# Is the reversal in a wiggling quantum wire due to curvature or to width?

**Question:** My wire has a mobility near $10^5$ cm²/Vs. How do I use this plot to decide whether curvature can turn my electrons around?

**Reply:** Start at the middle dotted line and note the height at which the blue curve crosses it. That is the chance that curvature alone has reversed an electron within one scattering time. The yellow curve has already reached the top by then.

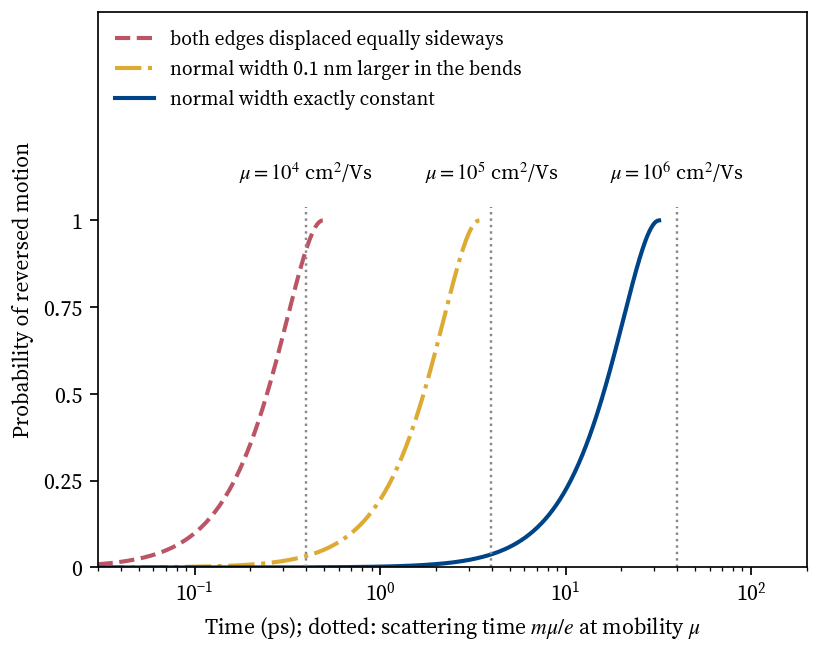

The curves are two-state estimates for a GaAs-like, hard-walled wire 10 nm wide, whose centreline wiggles by ±5 nm with an 80 nm period. The electron starts at the wavenumber where the wiggle couples forward and backward motion resonantly. Scattering isn't included in the curves; the dotted lines supply it for comparison.

**To get an energy,** read the time $t_1$ at which a curve reaches 1. The depth of the periodic potential behind it is

$$D=\frac{2\pi\hbar}{t_1}=\frac{4.14\ \text{meV ps}}{t_1}.$$

Blue ends near 32 ps, so curvature alone gives about 0.13 meV.

**To get a width tolerance,** compare end points. Yellow ends near 3.4 ps, so its potential is $32/3.4\approx9.4$ times as deep. Curvature supplies 1 of those 9.4 parts, and the extra 0.1 nm in the bends supplies the other 8.4. The widening that merely equals the curvature effect is therefore

$$\frac{0.1\ \text{nm}}{8.4}\approx0.012\ \text{nm},$$

far below an atomic spacing. Realistic 0.3 eV barriers roughly halve the sensitivity to width, which doesn't rescue the tolerance.

The red curve needs no width error in the usual lithographic sense. Both edges are displaced equally sideways, but the wire is then narrower, measured along its normal, wherever it runs at a slant. Compare its end point with blue's: the factor between them is how far this confinement effect outweighs curvature.

**To get a mobility requirement,** find where blue crosses 0.5 and convert that time using 4 ps per $10^5$ cm²/Vs. You should land between the two right-hand dotted lines. Treat the result as a scale, since the transport time from mobility needn't equal the time for which the electron stays coherent.

One scaling is worth remembering: well before the first maximum, the probability grows as $(Dt)^2$. A potential 9.4 times weaker thus gives about 90 times less reversal at the same early time. At $10^4$ cm²/Vs, where yellow is only just off the axis, blue is down to a few parts in $10^4$.

So, for a wire like this one:

- **Near $10^4$:** only the equal-sideways-shift effect is large.
- **Near $10^5$:** a 0.1 nm width modulation is large too, while curvature is still a small correction.
- **Near $10^6$:** curvature can reverse the electron by itself, but you can credit it only if the normal width is constant to well within 0.012 nm.

At your mobility, I'd attribute strong reversal at this resonance to width variation before curvature.